Appendix: Thermal conductivity from the self-heating of a cryogenic bias resistor

A.1 Problem

A bias resistor sits on a thick carrier of fine-grained corundum ceramic whose far end is held at T₀. The contact between them is modelled as a hemisphere of radius r₀ sunk into the flat carrier surface. The conductivity of the carrier is modelled as κ(T) = aTⁿ, with n > −1 and a > 0 unknown. The following data were made for this exercise and rounded as readings are:

Bath temperature: T₀ = 3.00 K
Contact radius: r₀ = 0.50 mm
Reading 1: P₁ = 5.00 mW, T₁ = 3.94 K
Reading 2: P₂ = 20.00 mW, T₂ = 5.18 K
Reading 3: P₃ = 10.00 mW, T₃ = 4.47 K

P is the heat released by the resistor and T₁, T₂, T₃ are the source temperatures. The standard errors, rounding included, are σ = 5 mK for each temperature, s_P = 0.2 % for each power and s_r = 2 % for the radius. All errors are taken as independent. Find n and a with their standard errors, using readings 1 and 2 for the inversion and reading 3 as a check.

A.2 Forward law

The premises are steady state, diffusive and isotropic conduction, a carrier that fills a half-space, and no heat loss through its free surface. The resistor and the carrier at r = r₀ share the temperature Ts. The heat P then crosses every hemisphere of area 2πr²:

P = −2πr² κ(T) dT/dr.

Division by 2πr² and integration from r₀ to infinity, where T = T₀, give

∫ κ(T) dT (from T₀ to Ts) = P/(2πr₀),

and with κ = aTⁿ

Ts^(n+1) = T₀^(n+1) + (n+1)P/(2πa r₀).   (A1)

The unit of a depends on the unknown n. The fit therefore uses κ₀ = aT₀ⁿ, the conductivity at the bath temperature. With m = n + 1 and x = Ts/T₀, equation (A1) becomes

P = 2πr₀κ₀T₀ f(m, x),   f(m, x) = (xᵐ − 1)/m.   (A2)

A.3 Inversion

The ratio of two readings removes r₀ and κ₀:

P₂/P₁ = (x₂ᵐ − 1)/(x₁ᵐ − 1).   (A3)

This equation has one root m > 0 at most. To see this, write f as the integral of u^(m−1) over u from 1 to x. Its logarithmic derivative,

h(x) = ∂ ln f/∂m = xᵐ ln x/(xᵐ − 1) − 1/m,

is then the mean of ln u over that interval with weight u^(m−1). Since ln u grows with u, extending the interval from x₁ to x₂ raises the mean. Hence D = h₂ − h₁ > 0, and the right side of (A3) increases strictly with m.

The measured power ratio is 4. The right side of (A3) is 2.32 at m = 1 and 7.80 at m = 7, so the root lies between them. Solving (A3) numerically gives m = 4.007, that is, n = 3.007. Reading 1 in (A2) then gives

κ₀ = mP₁/[2πr₀T₀(x₁ᵐ − 1)] = 1.07 W/(m K).

For reading 3, these parameters predict a source temperature of 4.474 K. This differs from the recorded value by 4.2 mK, which is less than the standard error of a temperature reading.

The inversion with readings 1 and 2 and the check with reading 3 are illustrated by the source temperature Ts plotted against the power P for three exponents, with T₀ = 3.00 K and r₀ = 0.50 mm held fixed and κ₀ chosen for each exponent so that the curve passes through reading 1. The curve with the fitted n also passes through reading 2 and runs close to reading 3, whereas at reading 2 the curve for n = 2 lies too high and that for n = 4 too low.

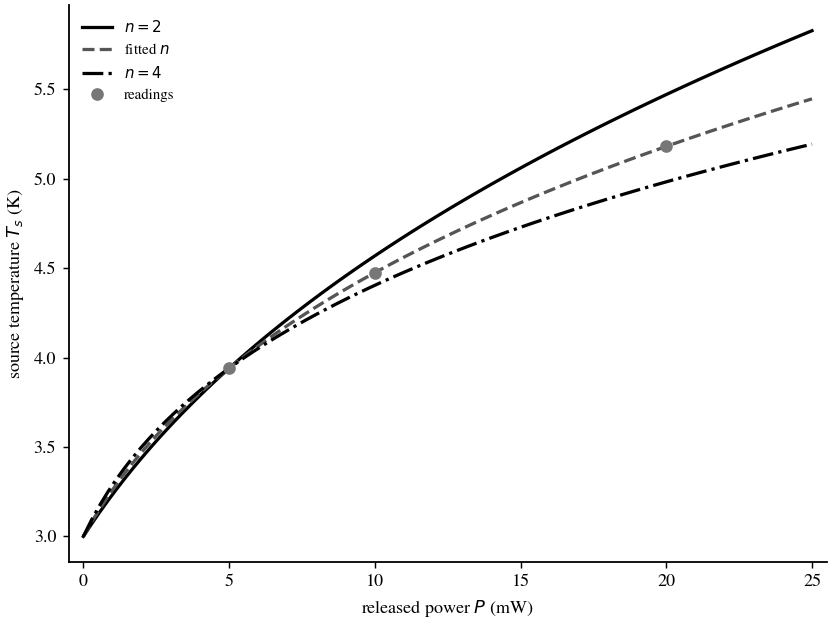

A.4 How the errors carry through

Let g = ∂ ln f/∂ ln x = m xᵐ/(xᵐ − 1). To first order, the logarithm of (A2) for reading i = 1, 2 gives

dκ₀/κ₀ + hᵢ dm = Aᵢ − dr₀/r₀ − dT₀/T₀,

Aᵢ = dPᵢ/Pᵢ − gᵢ(dTᵢ/Tᵢ − dT₀/T₀).

These are two linear equations for dm and dκ₀. Since dn = dm, their solution is

dn = (A₂ − A₁)/D,   (A4)

dκ₀/κ₀ = (h₂A₁ − h₁A₂)/D − dr₀/r₀ − dT₀/T₀.   (A5)

An error in r₀ leaves n unchanged. A scale error common to both powers adds the same amount to A₁ and A₂, so it cancels in n and passes in full into κ₀.

At the root, g₁ = 6.03, g₂ = 4.51, h₁ = 0.161, h₂ = 0.366 and D = 0.205. Division by D, which is less than one, amplifies the errors in n.

For independent errors the squares of the separate contributions add. Equation (A4) gives

σₙ² = [2s_P² + (g₁σ/T₁)² + (g₂σ/T₂)² + ((g₂ − g₁)σ/T₀)²]/D².

The two terms in T₀ were combined before squaring because both readings share the same bath temperature. In the same way, (A5) gives

(σ_κ/κ₀)² = s_r² + (h₁² + h₂²)s_P²/D² + (h₂g₁σ/(DT₁))² + (h₁g₂σ/(DT₂))² + [(h₂g₁ − h₁g₂)/D − 1]²(σ/T₀)².

The results are

n = 3.01 ± 0.05,
κ₀ = (1.07 ± 0.03) W/(m K).

The largest single contribution to σₙ comes from T₁. Raising T₁ by its full standard error and solving (A3) again shifts n by 0.0374; the linear formula gives 0.0373.

A.5 The coefficient for an integer exponent

The value n = 3 lies within one standard error of the fit, while 2 and 4 lie more than ten standard errors away. If the exponent is taken to be an integer, the data therefore select n = 3. The coefficient a then has the unit W/(m K⁴), and (A1) with reading 2 gives

a = 2P₂/[πr₀(T₂⁴ − T₀⁴)].   (A6)

Differentiating ln a gives

da/a = dP₂/P₂ − dr₀/r₀ − 4(T₂³ dT₂ − T₀³ dT₀)/(T₂⁴ − T₀⁴),

and hence

(σₐ/a)² = s_P² + s_r² + 16σ²(T₂⁶ + T₀⁶)/(T₂⁴ − T₀⁴)².

The result is

a = (0.0399 ± 0.0008) W/(m K⁴).

With the exponent fixed, the radius contributes more to the variance of a than all other errors together.

A.6 Consistency with diffusion

Diffusive conduction requires a phonon mean free path ℓ that is short compared with r₀. The fitted a yields an estimate of ℓ in an isotropic Debye model with three acoustic branches of one assumed speed v = 7 km/s and a mean free path independent of frequency and temperature. The highest source temperature is below one hundredth of the Debye temperature of corundum, 1047 K (compiled value, Wikipedia), so the low-temperature form of the heat capacity per volume is used:

C = (2π²/5) k_B (k_BT/ħv)³.

With κ = Cvℓ/3 the conductivity is proportional to T³, in agreement with the selected exponent, and

ℓ = 15ħ³v²a/(2π²k_B⁴) = 48 µm.

The ratio ℓ/r₀ is 0.096. Within this model the inferred mean free path is thus less than one fifth of the contact radius, in keeping with the diffusive premise of (A1).